Dear colleague,

Your alkylsilane layer covers a fraction $c_0$ of the SiO$_2$ sites when the metal-oxide etch begins, and we want the SiO$_2$ loss after $N$ cycles. I model each cycle as an etch step followed by inhibitor loss. In the etch step an uncovered site loses thickness $e$ and a covered site loses none. Afterwards each remaining inhibitor survives with probability $1-p$, where $0<p<1$, and none is replenished. The expected coverage after $n$ complete cycles is therefore
\begin{equation}
c_n=c_0(1-p)^n .
\label{cov}
\end{equation}
The loss $L_N$ is the expected thickness averaged over all sites. For numbers I use a model layer with assumed values $c_0=1$, $p=0.002$ and $e=1$~\AA, and a run of $N=20$ cycles.

\medskip
\textbf{Wrong attempt.} This derivation contains an error. It takes the loss during cycle $n$ to be
\begin{equation}
\Delta L_n=e(1-c_n),
\label{slip}
\end{equation}
and sums over the cycles:
\begin{equation}
L_N^{\mathrm{wrong}}=e\sum_{n=1}^{N}(1-c_n)
=e\left[N-c_0(1-p)\,\frac{1-(1-p)^N}{p}\right].
\label{wrong}
\end{equation}
For $c_0=1$ and $pN\ll1$, $1-c_n\approx np$ turns this into $epN(N+1)/2$. For the model layer, (\ref{wrong}) gives 0.4147~\AA.

\medskip
\textbf{Symptom.} Set $N=1$ and $c_0=1$. Equation (\ref{wrong}) gives a loss $ep>0$, although every site is covered throughout the single etch step. The loss must be zero.

\medskip
\textbf{Faulty line.} It is (\ref{slip}). The coverage $c_n$ is reached after the etch step of cycle $n$ has ended; that step meets the coverage $c_{n-1}$.

\medskip
\textbf{Mended derivation.} With the coverage at the start of each cycle, $\Delta L_n=e(1-c_{n-1})$, and the geometric sum gives
\begin{equation}
L_N=e\sum_{n=1}^{N}\left[1-c_0(1-p)^{n-1}\right]
=e\left[N-c_0\,\frac{1-(1-p)^N}{p}\right].
\label{right}
\end{equation}
At $N=1$ this is $e(1-c_0)$, which vanishes for full initial coverage.

For $c_0=1$, set $m=n-1$ and use Bonferroni's inequalities,
\begin{equation}
mp-\frac{m(m-1)}{2}\,p^2\le 1-(1-p)^m\le mp .
\end{equation}
Summing from $m=0$ to $N-1$ gives
\begin{equation}
\frac{epN(N-1)}{2}\left[1-\frac{(N-2)p}{3}\right]\le L_N\le\frac{epN(N-1)}{2}
\qquad(N\ge2).
\end{equation}
Hence, for $pN\ll1$,
\begin{equation}
L_N\approx\frac{epN(N-1)}{2}.
\label{onset}
\end{equation}
This is the quadratic onset. If $c_0<1$, (\ref{right}) also contains the linear term $e(1-c_0)N$ from sites that are bare at the start.

\medskip
\textbf{Size of the error.} The difference of the two sums telescopes:
\begin{equation}
L_N^{\mathrm{wrong}}-L_N=e\sum_{n=1}^{N}(c_{n-1}-c_n)
=ec_0\left[1-(1-p)^N\right].
\label{err}
\end{equation}
For the model alkylsilane layer the correct loss from (\ref{right}) is 0.3755~\AA, and (\ref{onset}) gives 0.3800~\AA. The slip adds 0.0392~\AA, an overestimate of 10.5\%. For $c_0=1$ and $N\ge2$, the relative error tends to $2/(N-1)$ as $p\to0$, so a smaller loss probability does not remove it at fixed $N$.

The plot below shows both sums and the quadratic onset (\ref{onset}) against $N$, with $c_0=1$, $p=0.002$ and $e=1$~\AA\ held fixed. The onset follows the correct sum while $pN\ll1$ and lies clearly above it by $N=1/p$. On the logarithmic loss axis the two sums draw together because their ratio tends to one; their difference (\ref{err}) in fact keeps growing with $N$, towards $ec_0$.

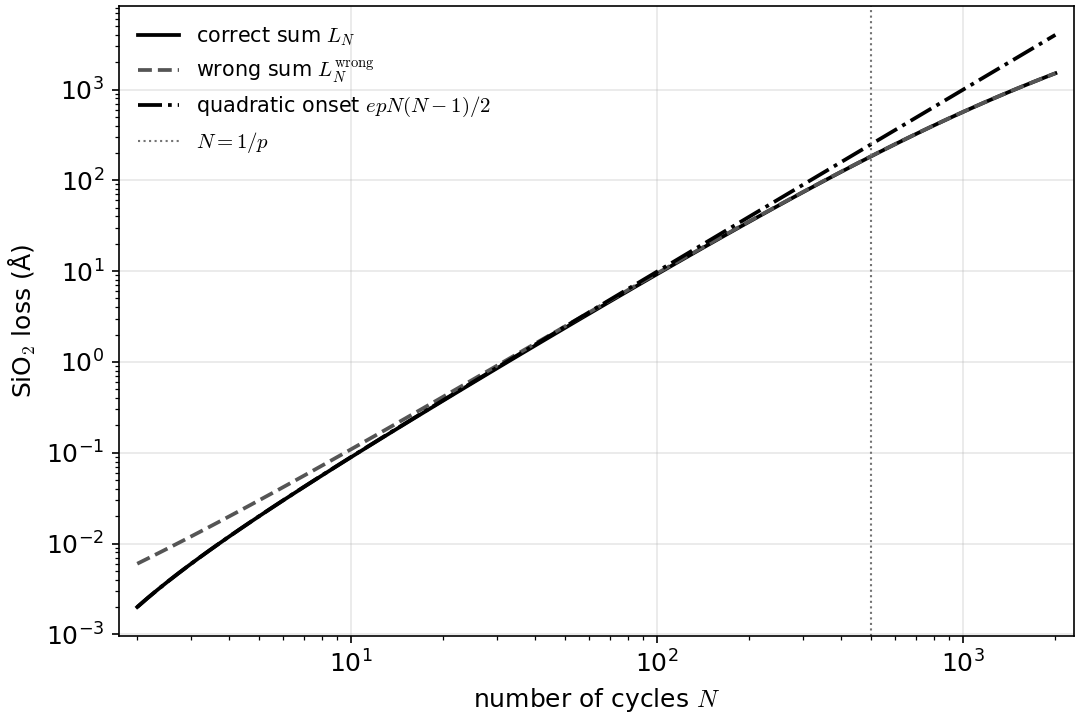

